\section*{Compressive stress from residual water: what if the sites fill up?}

\textbf{Student.} Residual gas that gets buried in a growing film makes the stress compressive, and the formula I have says that the stress is proportional to $p/R$. So each halving of the growth rate $R$ doubles the stress. I don't see how that can go on, because the surface has a finite number of places for gas.

\textbf{Lecturer.} Let us write the derivation out and find the line that you object to. Tensile stress counts as positive. The gas has pressure $p$, temperature $T$ and molecular mass $m$, and its velocities follow the Maxwell distribution. The flux onto the surface is then
\begin{equation}
J=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi m k_BT}} .
\end{equation}
Let $R$ be the volume of metal deposited per unit area and time, counted as gas-free metal. If a fraction $S$ of the arriving molecules stays and is buried, the number of molecules per volume of metal is
\begin{equation}
n_0=\frac{SJ}{R}.
\end{equation}

\textbf{Student.} And each molecule adds a volume $\Delta v$.

\textbf{Lecturer.} Yes, $\Delta v$ is the net volume added per molecule taken up, whatever the molecule turns into. A free film would swell by the volume fraction $n_0\Delta v$. If the swelling is isotropic and small, each length grows by the fraction $n_0\Delta v/3$. A thick, rigid substrate forbids this growth in the plane, so the elastic in-plane strain is $-n_0\Delta v/3$ in both directions. The top surface is free. For an isotropic linear solid with Young's modulus $E$ and Poisson ratio $\nu$, Hooke's law with zero normal stress gives
\begin{equation}
\sigma_0=-\frac{M\,n_0\,\Delta v}{3}=-\frac{M S p\,\Delta v}{3R\sqrt{2\pi m k_BT}},\qquad M=\frac{E}{1-\nu}.
\end{equation}
No relaxation of the stress is included.

\textbf{Student.} Then my objection belongs to the second equation. $S$ stands there as a constant, although a molecule that lands on an occupied site may find no room.

\textbf{Lecturer.} That is where the assumption enters. A constant $S$ says that every arriving molecule meets a surface as receptive as a fresh one. Let the surface have $N_s$ sites per area, each taking at most one molecule, and let $d$ be the thickness of metal added when every site has been buried once. A volume of metal then contains at most $N_s/d$ molecules per unit volume. The constant-$S$ result exceeds this limit as soon as
\begin{equation}
x\equiv\frac{S_0Jd}{N_sR}>1,
\end{equation}
where $S_0$ is the sticking probability on an empty site. So under the one-molecule rule your objection is right, and $x$ is the parameter that measures it.

\subsection*{Two answers to one question}

\textbf{Student.} Let me try the correction myself. I replace $S$ by $S_0(1-\theta)$, where $\theta$ is the occupied fraction of the sites. Metal buries sites at the rate $R/d$ per site, and a buried site is replaced by a fresh, empty one. In the steady state, uptake balances burial:
\begin{equation}
S_0J(1-\theta)=N_s\theta\,\frac{R}{d}\quad\Longrightarrow\quad \theta=\frac{x}{1+x}.
\end{equation}
The buried gas per volume of metal is $n=N_s\theta/d$, which is $n_0/(1+x)$ if $n_0$ is taken with $S=S_0$. To first order the stress is $\sigma_0(1-x)$. Is that the answer?

\textbf{Lecturer.} It is the answer for one kind of growth. Take another kind, in which the metal grows layer by layer and every site stays open for the same time $\tau=d/R$. An empty site fills at the rate $S_0J/N_s$, so the probability that it is still empty after time $t$ is $e^{-S_0Jt/N_s}$. What is the occupation at burial?

\textbf{Student.} At $t=\tau$ the exponent is $x$, so a fraction $1-e^{-x}$ is occupied. That gives
\begin{equation}
\frac{\sigma}{\sigma_0}=\frac{1-e^{-x}}{x}=1-\frac{x}{2}+\dots
\end{equation}
Now the correction is half as large, with the same sites, the same flux and the same growth rate. One of the two must be wrong.

\textbf{Lecturer.} Both follow from their premises, and the premises differ. Your balance equation says that a site is buried with the same probability in every short interval, however long it has been open. Its open times are therefore spread exponentially about the mean $\tau$. In the layer-by-layer case they have no spread.

\textbf{Student.} But the mean open time is the same. Why should the spread matter?

\textbf{Lecturer.} Because the occupation $1-e^{-S_0Jt/N_s}$ is a concave function of $t$. A site that stays open longer than the mean gains less gas than an equally large shortfall costs another site. Spread at a fixed mean therefore lowers the average uptake.

\subsection*{The first correction for any burial pattern}

\textbf{Student.} Then I want a result that doesn't depend on guessing the growth mode.

\textbf{Lecturer.} We can get one that shows what has to be known about it. Let the open time of a site be $t=u\tau$, where $u$ is a random number with mean $\langle u\rangle=1$. The mean has to be one because each burial adds the thickness $d$ per site, and the film grows at the rate $R=d/\tau$. We assume that the burial times don't depend on whether the site holds gas, and that a molecule stays on its site until it is buried. Averaging the occupation at burial gives
\begin{equation}
\sigma=-\frac{M\Delta v}{3}\,\frac{N_s}{d}\,\left\langle 1-e^{-xu}\right\rangle .
\end{equation}
For $y\ge 0$, repeated integration of $e^{-y}\le 1$ gives the bounds
\begin{equation}
y-\frac{y^2}{2}\;\le\;1-e^{-y}\;\le\;y-\frac{y^2}{2}+\frac{y^3}{6}.
\end{equation}
Put $y=xu$, average, and divide by $x$. If $\langle u^3\rangle$ is finite,
\begin{equation}
1-Cx\;\le\;\frac{\sigma}{\sigma_0}\;\le\;1-Cx+\frac{\langle u^3\rangle}{6}\,x^2,\qquad C=\frac{\langle u^2\rangle}{2}=\frac{1+c^2}{2},
\end{equation}
where $c^2=\langle u^2\rangle-1$ is the variance of the open time in units of $\tau^2$. The first correction is therefore
\begin{equation}
\frac{\sigma-\sigma_0}{\sigma_0}=-\frac{1+c^2}{2}\,\frac{S_0\,p\,d}{N_sR\sqrt{2\pi m k_BT}}+O(x^2).
\end{equation}

\textbf{Student.} Let me check it against our two cases. Equal open times have $c^2=0$, so $C=1/2$. An exponential spread has $c^2=1$, so $C=1$. Both agree. Is there anything in between?

\textbf{Lecturer.} Suppose that a site counts as buried after $q$ independent metal arrivals, with exponential waits of mean $\tau/q$, and that it can take up gas throughout. The variances of the waits add up to $q(\tau/q)^2=\tau^2/q$. Hence $c^2=1/q$ and $C=(1+1/q)/2$. For $q=4$ this is $5/8$.

\textbf{Student.} So $C$ lies between one half and one.

\textbf{Lecturer.} The lower limit holds, because a variance can't be negative. The upper one doesn't. Let the surface grow by steps that are $b$ layers high and pass each place at regular intervals. When such a step passes, $b$ layers are added at once. Of every $b$ burials, $b-1$ follow an open time of zero and one follows an open time of $b\tau$. We let the side faces of the steps take up no gas. Then
\begin{equation}
\langle u\rangle=\frac{1}{b}\,b=1,\qquad \langle u^2\rangle=\frac{1}{b}\,b^2=b,\qquad C=\frac{b}{2}.
\end{equation}
With $b=4$ the correction is four times that of single layers.

The plot below shows $\sigma/\sigma_0$ against $x$ for equal open times, random burial and regular steps with $b=4$, each as the full average and to first order. At the same $x$ the stress ratio is lowest for the steps and highest for equal open times. Each full curve leaves its first-order line upwards as $x$ grows, and the gap opens fastest for the steps.

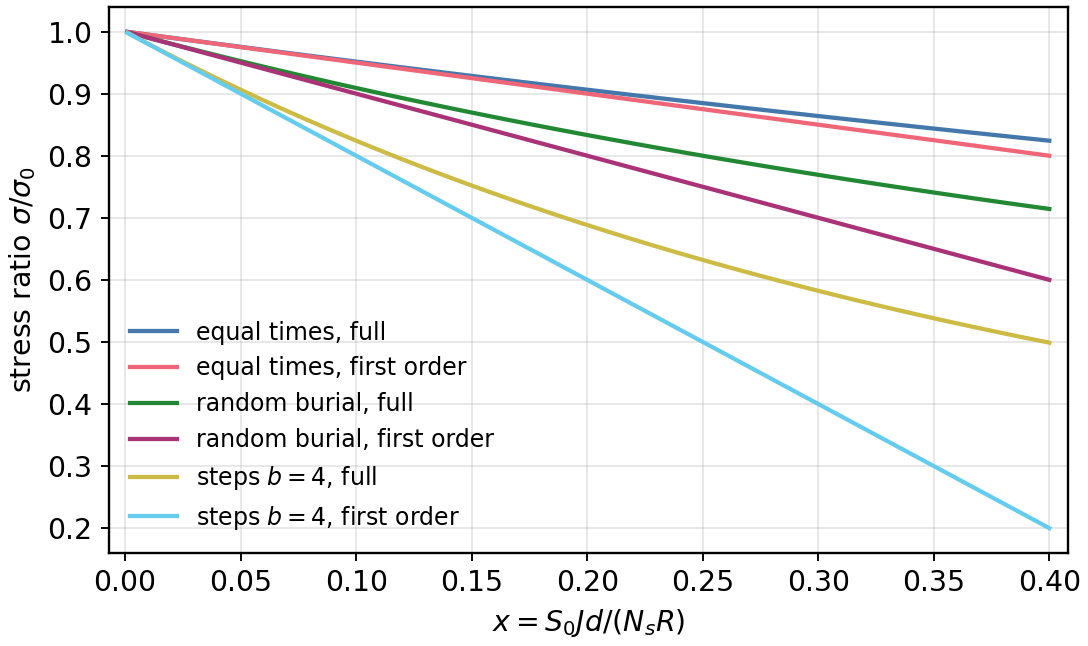

\textbf{Student.} I see. The gas has $b$ times as long to fill the same sites, and the layers inside the step get none.

\subsection*{How large is it for chromium in water vapour?}

\textbf{Student.} Now I'd like numbers. If $x$ is tiny, all this changes nothing that I could measure.

\textbf{Lecturer.} Take chromium growing at 0.2 nm/s in water vapour at 2 × 10⁻⁵ Pa and 300 K, with a molecular mass of 18 amu. The film is a model, with these assumed parameters: $S_0=$ 0.5, $N_s=$ 10 nm$^{-2}$, $d=$ 0.2 nm, $M=$ 300 GPa and $\Delta v=$ 0.002 nm$^3$. The results are therefore the model's, not measured properties of chromium.

\textbf{Student.} The flux is 0.717 molecules per nm$^2$ and second. A site stays open for 1 s on average. That makes $x=$ 0.0359. The uncorrected stress is −359 MPa.

\textbf{Lecturer.} The first correction lowers its magnitude by 1.79 \% for equal open times and by 3.59 \% for random burial. For regular steps four layers high it is 7.17 \%. Now keep the vapour as it is and slow the growth to 0.05 nm/s.

\begin{center}
\begin{tabular}{lcc}
\hline
Growth rate (nm/s) & 0.2 & 0.05 \\
\hline
$x$ & 0.0359 & 0.143 \\
$\sigma_0$, constant $S$ (MPa) & −359 & −1430 \\
Equal open times, first order (MPa) & −352 & −1330 \\
Equal open times, full average (MPa) & −352 & −1340 \\
Random burial, first order (MPa) & −346 & −1230 \\
Random burial, full average (MPa) & −346 & −1250 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} At the slow rate the first-order magnitudes lie below the full averages. Is that an accident?

\textbf{Lecturer.} No, it is the lower bound from before. The magnitude of the full result lies between the first-order value and the uncorrected one, provided that $1-Cx$ is positive. The two formulas therefore bracket the blocking model without any knowledge of the higher moments of $u$.

\textbf{Student.} Suppose I can tolerate a first correction of 10 \%. Up to which pressure may I use the simple formula at the faster rate?

\textbf{Lecturer.} Set $Cx$ equal to the tolerance $\delta$ and solve for the pressure:
\begin{equation}
p_\delta=\frac{\delta}{C}\,\frac{N_sR\sqrt{2\pi m k_BT}}{S_0d}.
\end{equation}
With random burial this gives 5.58 × 10⁻⁵ Pa in our model. With equal open times the permitted pressure is twice as high. By the lower bound, the full reduction at these pressures doesn't exceed the tolerance.

\subsection*{Two further objections}

\textbf{Student.} You assumed $M$ and $\Delta v$. Doesn't that make the percentages as uncertain as the stress?

\textbf{Lecturer.} Look at what $x$ contains. $M$ and $\Delta v$ multiply the stress as common factors and cancel from $\sigma/\sigma_0$. The relative correction depends on $S_0$, $N_s$, $d$ and the spread $c^2$, besides the flux and the growth rate.

\textbf{Student.} Here is the other one. You dropped terms of second order in the swelling. The swelling $n_0\Delta v$ is proportional to $x$ as well. So those terms give a relative correction of the same order as the one you kept.

\textbf{Lecturer.} They do, in powers of $x$. One of them comes from turning volume into length:
\begin{equation}
(1+n_0\Delta v)^{1/3}-1=\frac{n_0\Delta v}{3}\left(1-\frac{n_0\Delta v}{3}+\dots\right),\qquad \frac{n_0\Delta v}{3}=\frac{N_s\Delta v}{3d}\,x .
\end{equation}
At the faster rate this relative term is 0.120 \%, smaller than the blocking correction of 1.79 \% for equal open times. We have kept the linear law $\sigma=-Mn\Delta v/3$ as a premise. What we derived is the effect of dropping constant sticking, not the complete second-order stress.

\textbf{Student.} Can I find $Cx$ from stress readings, without knowing the site density?

\textbf{Lecturer.} Within these premises, yes. Measure the stress at some $p/R$, then double $p/R$ at fixed $T$. Let the distribution of $u$ stay the same. Since $x$ doubles too, the ratio of the stresses is
\begin{equation}
\rho=\frac{\sigma(2x)}{\sigma(x)}=\frac{2x(1-2Cx)}{x(1-Cx)}+O(x^2)=2(1-Cx)+O(x^2),
\end{equation}
so that $1-\rho/2$ gives $Cx$ to first order.

\textbf{Student.} For random burial I can do it without the expansion. There $\rho=2(1+x)/(1+2x)$, and $1-\rho/2=x/(1+2x)$. At the faster rate the model would give a ratio of 1.933 instead of 2, and I would read off 0.0335 where the true $x$ is 0.0359.

\textbf{Lecturer.} And what remains of the statement you came in with?

\textbf{Student.} At fixed temperature, and with an unchanged distribution of $u$, the stress still depends on pressure and growth rate through $p/R$. It is proportional to $p/R$ to leading order. The next term lowers the magnitude of the stress, with a coefficient of at least one half in front of $x$, and the spread of the open times decides how much larger it is.